CONVECTIVE ONSET IN A ZINC SULFATE CELL WITH THE CATHODE BELOW

QUESTION

A wide horizontal layer of aqueous ZnSO₄, of depth h, lies between two zinc plates. The cathode is the lower plate. The current density i is held uniform over both plates, and the linear steady concentration profile has formed. The model cell has these data:

h = 0.2 mm, i = 20 A/m², g = 9.81 m/s², mean concentration c₀ = 100 mol/m³.

Assumed solution properties: salt diffusivity D = 5 × 10⁻¹⁰ m²/s, kinematic viscosity ν = 10⁻⁶ m²/s, zinc transference number t₊ = 0.4, and b = (1/ρ) dρ/dc = 1.5 × 10⁻⁴ m³/mol.

Decide whether the layer is at rest. Then predict, first by reasoning and then by calculation, the effect of each change made alone:
(a) i is multiplied by 1.5;
(b) h is multiplied by 1.1 at the same i;
(c) a thickener multiplies ν by 1.3, with νD, t₊ and b assumed unchanged;
(d) c₀ is multiplied by 0.5, with D, ν, t₊ and b held fixed;
(e) the cell is turned over, so that the cathode is on top.

SOLUTION

1. Premises and gradient

The solution is electroneutral and isothermal, its properties are constant, and density differences enter through buoyancy alone (Boussinesq). The plates are rigid and no-slip, their growth is neglected, and the layer is laterally unbounded. The z axis points up and i is the magnitude of the downward current density.

Sulfate does not react, so zinc carries the whole current at the plates:
−i/(2F) = −D dc/dz − t₊ i/(2F).
Hence dc/dz = G = (1 − t₊) i/(2FD) > 0. Since b > 0, the denser solution is on top. The Rayleigh number is

Ra = g b G h⁴/(νD) = g b (1 − t₊) i h⁴/(2F ν D²).

2. Threshold

Measure length in h, time in h²/D and vertical velocity w in D/h. Let θ = −δc/(Gh), where δc is the concentration disturbance, and Sc = ν/D. For a disturbance of horizontal wavenumber k > 0, with ∂ = d/dz,

∂θ/∂t = (∂² − k²)θ + w,
(1/Sc) ∂/∂t (k² − ∂²)w = −(∂² − k²)²w + k² Ra θ.

At both plates w = w′ = 0. The fixed current and zero sulfate flux fix dc/dz there, so θ′ = 0. Vertical vorticity is not driven by buoyancy and decays.

Write ⟨f⟩ for the integral of f over 0 < z < 1, and set
P = ⟨w″² + 2k²w′² + k⁴w²⟩, Q = ⟨θ′² + k²θ²⟩,
E = ⟨w′² + k²w²⟩/(2 Sc k² Ra) + ⟨θ²⟩/2.
Multiplying the equations by θ and w/(k² Ra), integrating and adding gives

dE/dt = J, J = 2⟨wθ⟩ − P/(k² Ra) − Q.

Let W = z²(1 − z)²/24, which satisfies W⁗ = 1 and W = W′ = 0 at both plates. Define Rc = 1/⟨W⟩ = 720.

Below threshold. Let s(z) be the integral of w − ⟨w⟩ from 0 to z, so s vanishes at both plates. Integration by parts gives ⟨wθ⟩ = ⟨w⟩⟨θ⟩ − ⟨sθ′⟩. By the Cauchy–Schwarz inequality,
k²⟨wθ⟩² ≤ Q (⟨w⟩² + k²⟨s²⟩).
Two bounds follow.
• ⟨w⟩ = ⟨wW⁗⟩ = ⟨w″W″⟩ and ⟨W″²⟩ = ⟨W⟩, so ⟨w⟩² ≤ ⟨w″²⟩/Rc.
• Wirtinger's inequality, applied to s with zero end values and to w − ⟨w⟩ with equal end values and zero mean, gives ⟨s²⟩ ≤ ⟨w′²⟩/(4π⁴). This is at most 2⟨w′²⟩/Rc, because 4π⁴ = 389.6 exceeds Rc/2 = 360.
Together, k²⟨wθ⟩² ≤ PQ/Rc, with strict inequality if w and θ are both nonzero. Therefore
2⟨wθ⟩ ≤ √(Ra/Rc) [P/(k² Ra) + Q],
and E decreases for every k > 0 when 0 < Ra ≤ Rc.

Above threshold. The linear equations are symmetric with respect to the positive quadratic form E, so their largest growth rate is the maximum of J/(2E). The trial functions θ = 1, w = k² Ra W give
J = k² [Ra/Rc − 1 − k² Ra ⟨2W′² + k²W²⟩].
For Ra > Rc this is positive at sufficiently small k, so a disturbance grows.

The threshold is thus Ra = Rc = 720, approached as k → 0. The critical current density is

i_c = 2F Rc ν D²/[g b (1 − t₊) h⁴].

3. Original cell

Ra = 586 and i_c = 24.6 A/m². Ra is below Rc, so small disturbances decay and the layer is at rest. The cathode concentration, c₀ − Gh/2 = 87.6 mol/m³, is positive.

4. Changes

(a) More current

Reasoning: G is proportional to i, so Ra rises by the same factor. The threshold current is unchanged.
Calculation: Ra = 878, which exceeds Rc. Convection starts.

(b) Wider gap

Reasoning: the fixed current fixes G, not the concentration difference Gh. Ra therefore grows as h⁴ and i_c falls as h⁻⁴.
Calculation: Ra is multiplied by 1.46 and becomes 857. The critical current density falls to 16.8 A/m², below the applied value, so convection starts. An increase of h by 5.30 % is enough to reach the threshold.

(c) Thickener

Reasoning: the larger ν alone would reduce Ra as 1/ν. The smaller D acts twice: it steepens G at fixed current, and it slows the diffusive smoothing of disturbances. Its factor is D⁻², which becomes ν² when νD is fixed. The net result is Ra proportional to ν, so the thickener destabilises the layer.
Calculation: Ra = 761, above Rc, and i_c = 18.9 A/m². Convection starts. With the same increase of ν but unchanged D, Ra would be 450 and the layer would stay at rest.

The plot below shows i_c against h for the original solution (ν = 10⁻⁶ m²/s, D = 5 × 10⁻¹⁰ m²/s) and for the thickened one, with ν multiplied by 1.3 at the same νD; t₊ = 0.4 and b = 1.5 × 10⁻⁴ m³/mol are held fixed. Convection starts above the curve that belongs to the solution. Changes (a) and (b) move the operating point across the original curve, whereas in (c) the point stays in place and the curve drops below it.

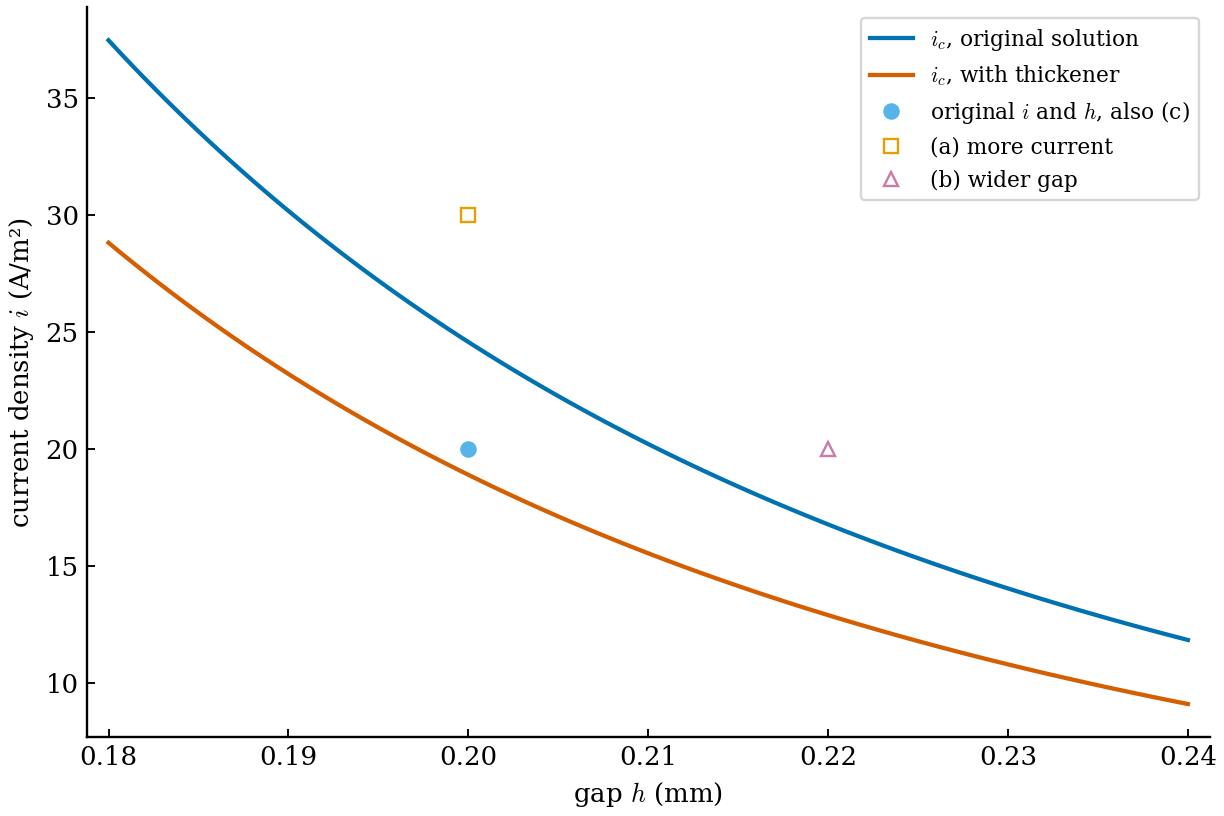

(d) Lower mean concentration

Reasoning: the current sets the gradient, and c₀ does not occur in Ra. The effect on the threshold is zero while the cathode concentration remains positive.
Calculation: Ra remains 586. The cathode concentration is 37.6 mol/m³, so the condition is met and the layer stays at rest.

(e) Cathode on top

Reasoning: the salt-rich solution now lies below, and a displaced parcel is driven back.
Calculation: dc/dz = −G, so the signed Rayleigh number is −586. The term w in the equation for θ changes sign. With |Ra| in E, the two coupling terms cancel and
dE/dt = −P/(k²|Ra|) − Q < 0.
Every disturbance with k > 0 decays. More current cannot start convection in this orientation while the premises hold and the cathode concentration stays positive.

ANSWER

The original layer is at rest. Changes (a), (b) and (c) start convection, (d) leaves the threshold and Ra unchanged, and (e) leaves the layer at rest.